# Which electron leaves water most cheaply?

Describe water's valence electrons by two equivalent lone-pair orbitals ($l$) and two equivalent O–H bond orbitals ($b$). Their mean energies are $\alpha_l$ and $\alpha_b$. The lone pairs couple to each other by $\beta_l$, the bonds by $\beta_b$ (both negative), and each lone pair to each bond by $F_{lb}$. Three of the resulting levels compete to lose an electron:

- $1b_1$, at $\varepsilon=\alpha_l-\beta_l$
- $1b_2$, at $\varepsilon=\alpha_b-\beta_b$
- $3a_1$, the upper eigenvalue of
$$\begin{pmatrix}\alpha_l+\beta_l & 2F_{lb}\\ 2F_{lb} & \alpha_b+\beta_b\end{pmatrix}$$

With frozen orbitals, the ionization energy is $-\varepsilon$. The black points are a Hartree–Fock calculation on water; everywhere else the matrix elements are varied by hand. Their values belong to one choice of localized orbitals.

**1.** Start at water in panel (b). Change only the coupling, then only $\alpha_b-\alpha_l$. Which hole takes over in each case, and which change is smaller?

**2.** Find $\beta_l$ and $\beta_b$, which neither axis shows, from the point where the three regions meet.

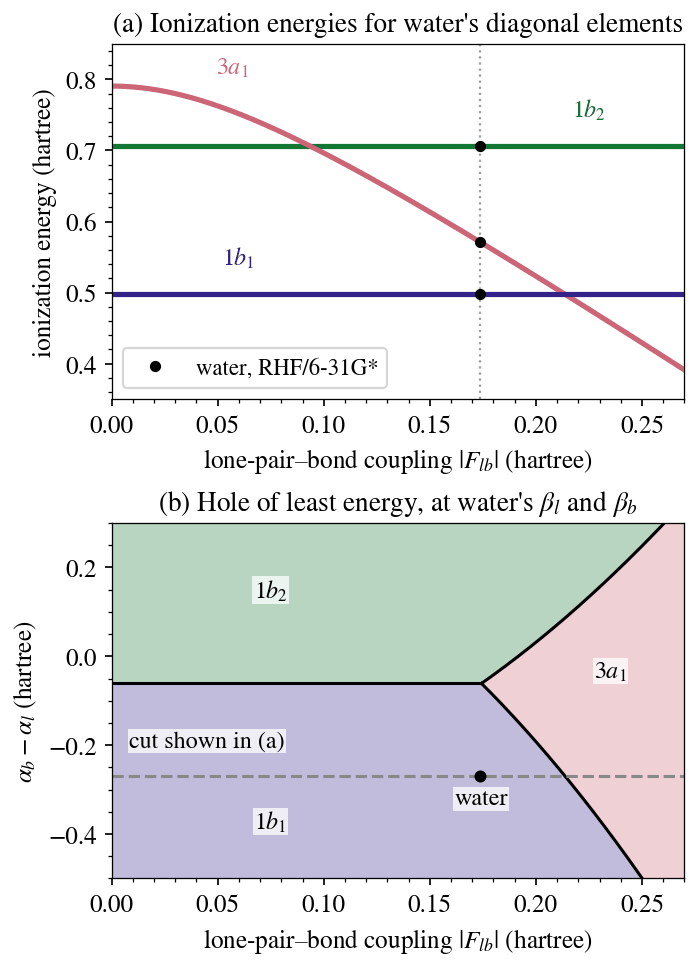

## Solution

**1.** Moving right along the dashed line, water enters the $3a_1$ region at $|F_{lb}|\approx0.21$ hartree, a change of about 0.04 hartree. Moving straight up, it passes almost through the meeting point and enters the $1b_2$ region. This climb is several times longer. Its length can be measured in panel (a) too: it is the vertical gap between the two flat lines, because raising $\alpha_b$ lowers the $1b_2$ ionization energy by the same amount and leaves $1b_1$ alone.

**2.** At the meeting point all three levels share one energy $\varepsilon$. Equality of $1b_1$ and $1b_2$ gives

$$\alpha_b-\alpha_l=\beta_b-\beta_l\approx-0.06 .$$

The diagonal elements of the matrix are then $\varepsilon+2\beta_l$ and $\varepsilon+2\beta_b$. For $\varepsilon$ to be an eigenvalue,

$$(2\beta_l)(2\beta_b)-(2F_{lb})^2=0,
\qquad |F_{lb}|=\sqrt{\beta_l\beta_b}\approx0.174 .$$

Write $u=|\beta_l|$, so that $|\beta_b|=u+0.06$:

$$u(u+0.06)=0.174^2=0.0303,$$

$$u=-0.03+\sqrt{0.0303+0.0009}\approx0.147 .$$

Hence $\beta_l\approx-0.15$ and $\beta_b\approx-0.21$ hartree.

The tip of the $3a_1$ region therefore has a meaning. Coupling within each pair lowers the symmetric combinations, while coupling between the pairs pushes the upper one back up. Only when $|F_{lb}|$ exceeds the geometric mean of $|\beta_l|$ and $|\beta_b|$ can $3a_1$ be the cheapest hole, however the bond and lone-pair energies are aligned.